# Loss of acid-image modulation by Fickian diffusion

I want the amplitude of a sinusoidal acid image after a post-exposure bake, expressed through the diffusion length of the acid. I take the acid density from its starting profile through the diffusion equation, then connect the decay of the image to the variance of the acid's displacement.

## Premises and conventions

The $x$ axis lies in the plane of the film, across the lines of a grating with pitch $p$. I write $h(x,t)$ for the number of acid molecules per volume and let $t=0$ be the start of the bake. My premises are:

1. The density does not vary along the lines or through the depth of the film, and no acid crosses the top or bottom surface. The problem then has one spatial coordinate.
2. Acid is neither created nor lost during the bake.
3. The acid flux obeys Fick's law, $J=-D\,\partial h/\partial x$, with a constant $D>0$ that is the same everywhere in the film.
4. The density is smooth and repeats with period $p$ throughout the bake.
5. The starting image is
$$h(x,0)=h_0\,[1+m_0\cos kx],\qquad k=\frac{2\pi}{p},\qquad 0<m_0\le 1 .$$

The bound on $m_0$ keeps the density from going negative. I define the modulation by the largest and smallest density in a period:
$$m(t)=\frac{h_{\max}-h_{\min}}{h_{\max}+h_{\min}} .$$
At $t=0$ the extremes are $h_0(1\pm m_0)$, so $m(0)=m_0$.

## From the acid balance to the diffusion equation

Take any interval $a<x<b$. By premise 2, its acid content per unit area changes through the flux at its ends alone:
$$\frac{d}{dt}\int_a^b h\,dx=J(a,t)-J(b,t)=-\int_a^b\frac{\partial J}{\partial x}\,dx .$$
This holds for every interval and the integrands are continuous, so the integrands themselves agree: $\partial h/\partial t=-\partial J/\partial x$. I insert Fick's law and take the constant $D$ outside the derivative:
$$\frac{\partial h}{\partial t}=D\,\frac{\partial^2 h}{\partial x^2}.$$

## The mean stays fixed

I average the diffusion equation over one period:
$$\frac{d}{dt}\left(\frac1p\int_0^p h\,dx\right)=\frac{D}{p}\left[\frac{\partial h}{\partial x}\right]_{x=0}^{x=p}=0 .$$
The bracket vanishes because the slope has the same period as the density. At $t=0$ the cosine averages to zero, so the mean is $h_0$ then and at all later times.

## Decay of the cosine

Two derivatives with respect to $x$ return the cosine multiplied by $-k^2$. This suggests the trial form
$$h(x,t)=h_0\,[1+A(t)\cos kx],\qquad A(0)=m_0 .$$
The left side of the diffusion equation becomes $h_0\dot A\cos kx$, and the right side becomes $-Dk^2h_0A\cos kx$. They agree for all $x$ if
$$\dot A=-Dk^2A .$$
With the starting value $m_0$, this gives
$$A(t)=m_0\,e^{-Dk^2t}=m_0\exp\!\left(-\frac{4\pi^2Dt}{p^2}\right).$$

I still have to show that no other periodic solution starts from the same image. Let $u$ be the difference of two such solutions. It obeys the diffusion equation, has period $p$ and vanishes at $t=0$. Integration by parts gives
$$\frac{d}{dt}\int_0^p u^2\,dx=2D\int_0^p u\,\frac{\partial^2u}{\partial x^2}\,dx=-2D\int_0^p\left(\frac{\partial u}{\partial x}\right)^2dx\le 0 ,$$
where the boundary term drops out by periodicity. The integral of $u^2$ starts at zero, cannot grow and cannot be negative. Hence $u=0$, and the trial form is the solution.

## What the diffusion length means

To put $\sigma$ into the result, I consider acid that starts at one point of an unbounded line. Its displacement $y$ after time $t$ has the probability density
$$G(y,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\!\left(-\frac{y^2}{4Dt}\right).$$
Differentiation confirms that $G$ obeys the diffusion equation:
$$\frac{\partial G}{\partial t}=\left(\frac{y^2}{4Dt^2}-\frac{1}{2t}\right)G=D\,\frac{\partial^2G}{\partial y^2}.$$
Its integral over $y$ is 1, and it contracts onto $y=0$ as $t\to0$.

I define $\sigma^2$ as the variance of $y$. The mean displacement is zero by symmetry, so $\sigma^2=\int y^2G\,dy$. Two integrations by parts, whose boundary terms vanish because of the Gaussian tails, give
$$\frac{d\sigma^2}{dt}=D\int_{-\infty}^{\infty}y^2\,\frac{\partial^2G}{\partial y^2}\,dy=2D\int_{-\infty}^{\infty}G\,dy=2D .$$
Since $\sigma^2$ starts at zero,
$$\sigma^2=2Dt .$$
Thus $\sigma$ is the root-mean-square displacement along $x$, the one coordinate that matters here.

The same density gives a second route to the decay. Every point of the starting image spreads by $G$, so
$$h(x,t)=\int_{-\infty}^{\infty}G(y,t)\,h(x-y,0)\,dy .$$
I expand $\cos k(x-y)=\cos kx\cos ky+\sin kx\sin ky$. The sine term integrates to zero because $G$ is even in $y$. The cosine in the image is therefore multiplied by
$$C(t)=\int_{-\infty}^{\infty}G(y,t)\cos ky\,dy .$$
Differentiating in time, using the diffusion equation for $G$ and integrating by parts twice gives $\dot C=-Dk^2C$. As $t\to0$, $C\to1$. Hence $C=e^{-Dk^2t}$, in agreement with the first route.

## The modulation

Since $A(t)>0$, the density is largest at $x=0$ and smallest at $x=p/2$, where it equals $h_0(1+A)$ and $h_0(1-A)$. Their difference divided by their sum is $A$, so $m(t)=A(t)$. With $Dt=\sigma^2/2$ the exponent becomes
$$\frac{4\pi^2Dt}{p^2}=\frac{2\pi^2\sigma^2}{p^2},$$
and the result is
$$\boxed{\;m(t)=m_0\exp\!\left(-\frac{2\pi^2\sigma^2}{p^2}\right),\qquad \sigma^2=2Dt,\qquad \frac1p\int_0^ph\,dx=h_0\;}$$

The modulation is multiplied by the exponential, while the mean is unchanged. The result holds under premises 1 to 5.

Two consequences follow. First, the modulation has halved when $2\pi^2\sigma^2/p^2=\ln2$, that is, at
$$\sigma_{1/2}=\frac{p}{\pi}\sqrt{\frac{\ln2}{2}} .$$
This length is proportional to the pitch. The time needed to reach it, $\sigma_{1/2}^2/(2D)$, is proportional to $p^2$.

Second, I look at the point $x=p/4$, where the density equals its mean. The slope there has magnitude $h_0k\,m(t)$. Scaled by the half-pitch, the logarithmic slope is
$$S(t)=\frac p2\left|\frac{\partial\ln h}{\partial x}\right|_{x=p/4}=\frac p2\,k\,m(t)=\pi\,m(t).$$
The acid profile at this point therefore loses its relative steepness by the same factor as the modulation.

## Numerical illustration

I take a model of a poly(hydroxystyrene)-based resist exposed at 248 nm, with a grating pitch of 250 nm and a bake of 60 s. The acid has an assumed diffusion coefficient of 10 nm$^2$/s, an assumed mean density of 0.02 nm$^{-3}$ and an assumed starting modulation of 0.8. The numbers below belong to this model.

The diffusion length follows from $\sigma=\sqrt{2Dt}$ and is 34.6 nm. The exponent $2\pi^2\sigma^2/p^2$ is 0.379, so the modulation is multiplied by 0.685. It falls from 0.8 to 0.548.

| Quantity | Before the bake | After the bake |
|---|---:|---:|
| Mean acid density (nm$^{-3}$) | 0.02 | 0.02 |
| Largest acid density (nm$^{-3}$) | 0.0360 | 0.0310 |
| Smallest acid density (nm$^{-3}$) | 0.00400 | 0.00905 |
| Modulation $m$ | 0.8 | 0.548 |
| Scaled logarithmic slope $S$ | 2.51 | 1.72 |

For this pitch the halving length $\sigma_{1/2}$ is 46.8 nm. The model's diffusion length is shorter, so more than half of the starting modulation survives the bake.

The halving of the modulation at a length $\sigma_{1/2}$ proportional to the pitch appears in the plot of $m/m_0$ against $\sigma$, with $p$ held at 125, 250 and 500 nm. Each doubling of the pitch doubles the diffusion length at which the curve crosses one half. At the model's diffusion length of 34.6 nm, the curve for the smallest pitch is already below one half, while the other two are still above it.

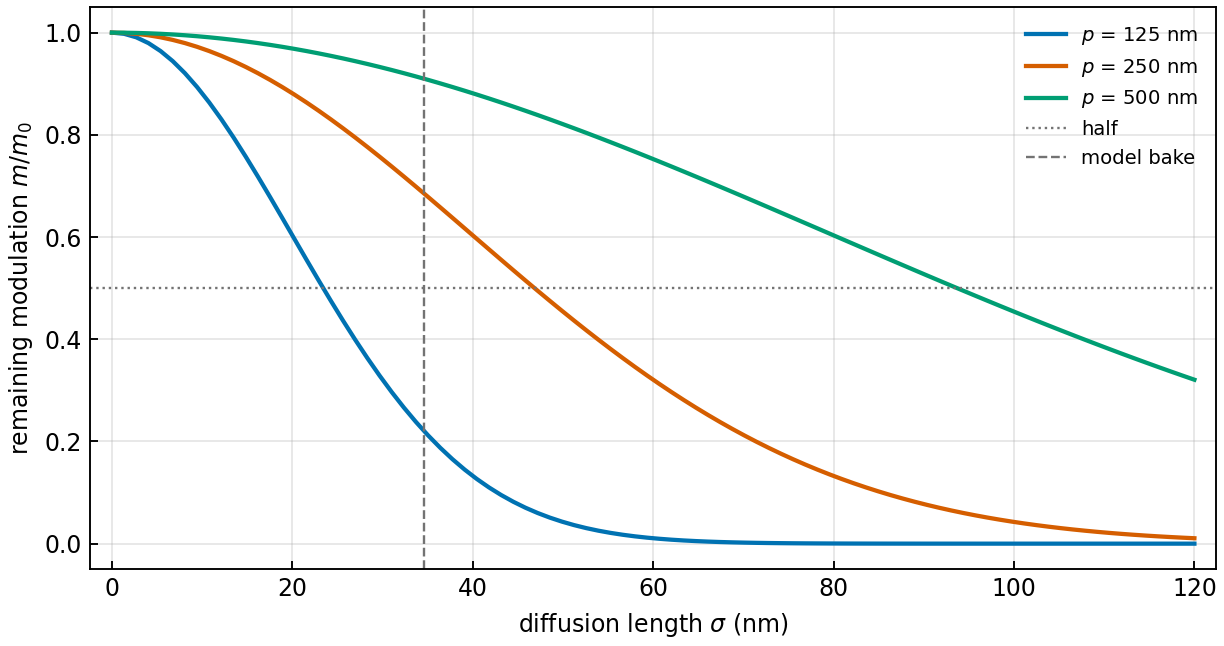

